# Reading a binding-energy error from cumulative volume curves

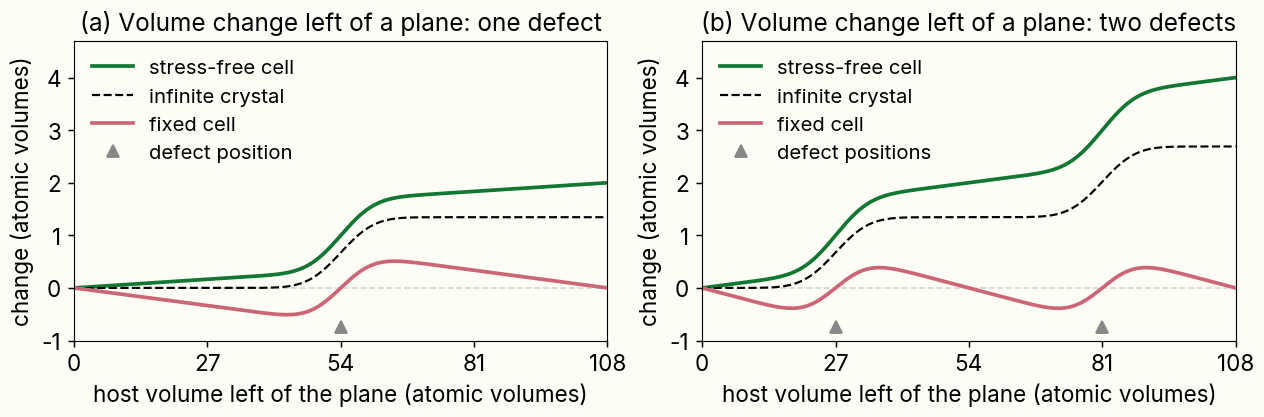

The curves come from isotropic linear elasticity, with rough constants for an aluminium-like metal and identical self-interstitials modelled as dilatation centres in a 108-site periodic cell. No energy is plotted, but you can extract one: the error that the cell boundary condition puts into the pair binding energy $E_b$ (positive when bound), computed from equal-sized cells.

**1. Read slopes as strain.** Each curve accumulates volume change from left to right, so its slope is the volume strain averaged over a plane. The steep rises are the defect cores. Away from them the dashed curve is flat: an isolated dilatation centre leaves no volume strain outside its core. Any slope in the coloured curves there is a uniform background strain $t$ created by the boundary condition.

**2. Read the end height as the dipole.** In (a), the green curve ends at the relaxation volume $\Delta V$ of one defect. The isotropic elastic dipole is $P=B\Delta V$, where $B$ is the bulk modulus. Here that means 7.94 eV per atomic volume, so multiply your reading by this number.

**3. Combine them.** A defect in a background strain $t$ gains the energy $-Pt$. In the pair cell this cross term appears once, and $E_b$ subtracts the pair energy, so

$$\text{error}(E_b)=Pt .$$

Take $t$ from panel (a). The straight stretches in (b) are twice as steep because they also contain each defect's own background, whose energy cancels against the single-defect cells.

**4. Fixed cell.** Follow the salmon curve in (a) from the origin to the tick at 27. It drops by about a third of an atomic volume, so $t\approx-\tfrac13/27=-0.012$. With your $P$, the error is about $-0.20$ eV: a spurious repulsion.

**5. Stress-free cell.** Repeat this with the green curve, over the same interval. The sign reverses and the size roughly halves, so this cell overbinds.

**6. Check with the gap.** At the right edge of (a), the green and salmon curves are separated by exactly $\Delta V$. Outside the core their slopes therefore differ by $\Delta V/V$, where $V$ is the host cell volume, and the two binding energies differ by

$$P\,\frac{\Delta V}{V}=\frac{B\,\Delta V^2}{V}.$$

Your two errors should be about 0.29 eV apart. The shear modulus has dropped out: it sets how this difference is divided between the two cells, through the height of the dashed step, but not its total.

The width of the rises never entered, so the assumed core size doesn't matter while cores and their images stay separate. The result is still a leading-order estimate. In a cell only three lattice parameters wide, discrete-lattice corrections can be sizeable, and a pair that rearranges needs its own dipole instead of $2P$.